Dear colleague,

For your 500 keV Al beam along the 4H-SiC $c$ axis, I model the channel as a two-dimensional harmonic well. The asymptotic dechannelling length $L$ then depends on two quantities: the mean transverse heating per unit depth, $s$, and the transverse energy $E_c$ at which an ion is lost.

\textbf{Premises.} The ion energy $E$, $s$ and $E_c$ stay constant with depth $z$. Transverse momentum kicks are small, isotropic, of zero mean and independent of position; transverse friction is absent. The beam is untilted and fills uniformly a disc of radius $r_c$, at whose edge the potential is $E_c$. I count the fraction $N$ of these ions still channelled. The oscillation wavelength is $\lambda=2\pi r_c\sqrt{E/E_c}$, and I require $\delta=s\lambda/E_c\ll1$.

\textbf{Dimensional analysis.} In this limit $E$ and $r_c$ drop out, so $N$ depends on $\zeta=sz/E_c$ alone, and $L$ is a number times $E_c/s$.

\textbf{Solution.} At transverse energy $\varepsilon=uE_c$, the kicks give mean gain $s\,dz$ and variance $2Ts\,dz$, with $T$ the transverse kinetic energy. Its orbit average is $\varepsilon/2$, so the survival probability $P(u,\zeta)$ obeys
\begin{equation}
\partial_\zeta P=\partial_uP+\frac u2\,\partial_u^2P,\qquad P(1,\zeta)=0,\quad P(u,0)=1 .
\end{equation}
Take the Laplace transform in $\zeta$ (variable $\sigma$, $q=\sqrt{8\sigma}$) and keep the solution regular at $u=0$:
\begin{equation}
\tilde P=\frac1\sigma\left[1-\frac{I_1(q\sqrt u)}{\sqrt u\,I_1(q)}\right].
\end{equation}
Uniform filling makes $u$ uniform on $(0,1)$, hence
\begin{equation}
\tilde N=\frac1\sigma\left[1-\frac{2\,(I_0(q)-1)}{q\,I_1(q)}\right].
\end{equation}

\textbf{Large $\zeta$.} The poles lie at $q=\mathrm{i}j_n$, where $j_n$ are the positive zeros of $J_1$ in ascending order. Their residues give
\begin{equation}
N=\sum_{n\ge1}A_n e^{-j_n^2\zeta/8},\qquad A_n=\frac4{j_n^2}\left[1-\frac1{J_0(j_n)}\right].
\end{equation}
The slowest term sets
\begin{equation}
L=\frac{8E_c}{j_1^2s}=0.545\,\frac{E_c}{s},\qquad j_1=3.832.
\end{equation}
The leading relative correction to $A_1e^{-z/L}$ is $(A_2/A_1)\,e^{-(j_2^2-j_1^2)\zeta/8}$, with $A_1=0.949$ and $A_2=-0.190$.

\textbf{Small $\zeta$.} For large $q$, $I_0/I_1=1+1/(2q)+O(q^{-2})$. Inverting term by term,
\begin{equation}
N=1-\sqrt{\frac{2\zeta}{\pi}}-\frac{\zeta}{8}+O(\zeta^{3/2}).
\end{equation}
Orbit averaging also needs $z\gg\lambda$, so this law belongs to $\delta\ll\zeta\ll1$.

\textbf{Crossover.} I place it where the two leading relative corrections have equal size, measuring the short-depth one against the leading loss:
\begin{equation}
\sqrt{\frac{\pi\zeta_\times}{128}}=\left|\frac{A_2}{A_1}\right|e^{-(j_2^2-j_1^2)\zeta_\times/8},\qquad \zeta_\times=0.228.
\end{equation}
The left side rises and the right side falls, so the root is unique. With the other parameters fixed and $\delta\ll1$, the crossovers are
\begin{equation}
z_\times=\frac{\zeta_\times E_c}{s},\qquad s_\times=\frac{\zeta_\times E_c}{z},\qquad E_{c,\times}=\frac{sz}{\zeta_\times}.
\end{equation}
Shallow depth, weak heating or high $E_c$ gives the square-root loss; the opposite changes give the exponential.

The channelled fraction leaves the square-root law and settles onto the exponential as depth grows; at the crossover, $\zeta_\times=0.228$, it lies slightly below both. The plot shows $N$ from the first five terms of its series, with the leading law of each limit, against $\zeta$, the only variable left when $\delta\ll1$.

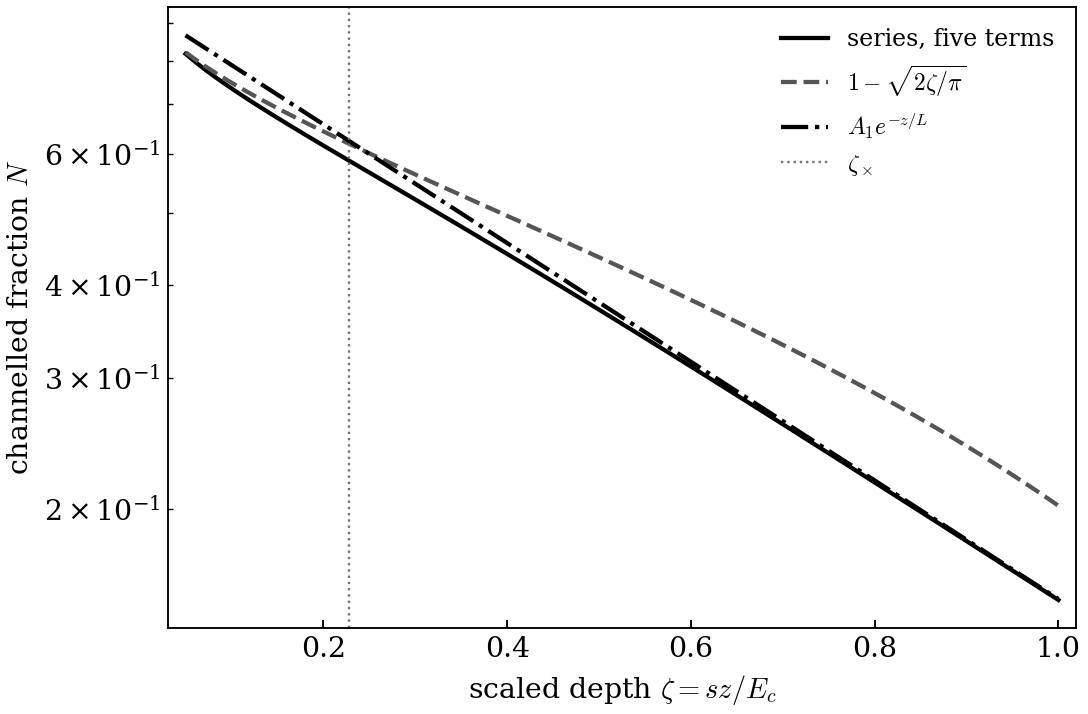

\textbf{Your setting.} I assume $E_c=100$ eV, $s=0.05$ eV/nm and $r_c=0.1$ nm; the results are this model's, not measured properties of 4H-SiC. They give $\lambda=44.4$ nm, $\delta=0.0222$ and
\begin{equation}
L=1090\ \mathrm{nm},\qquad z_\times=455\ \mathrm{nm}.
\end{equation}
At 300 nm the short-depth law gives $N=0.672$. At 1000 nm the leading exponential gives 0.379, and its first correction changes this to 0.370. At that second depth, the crossovers are $s_\times=0.0228$ eV/nm and $E_{c,\times}=220$ eV. Doubling $s$ halves $L$; doubling $E_c$ doubles it.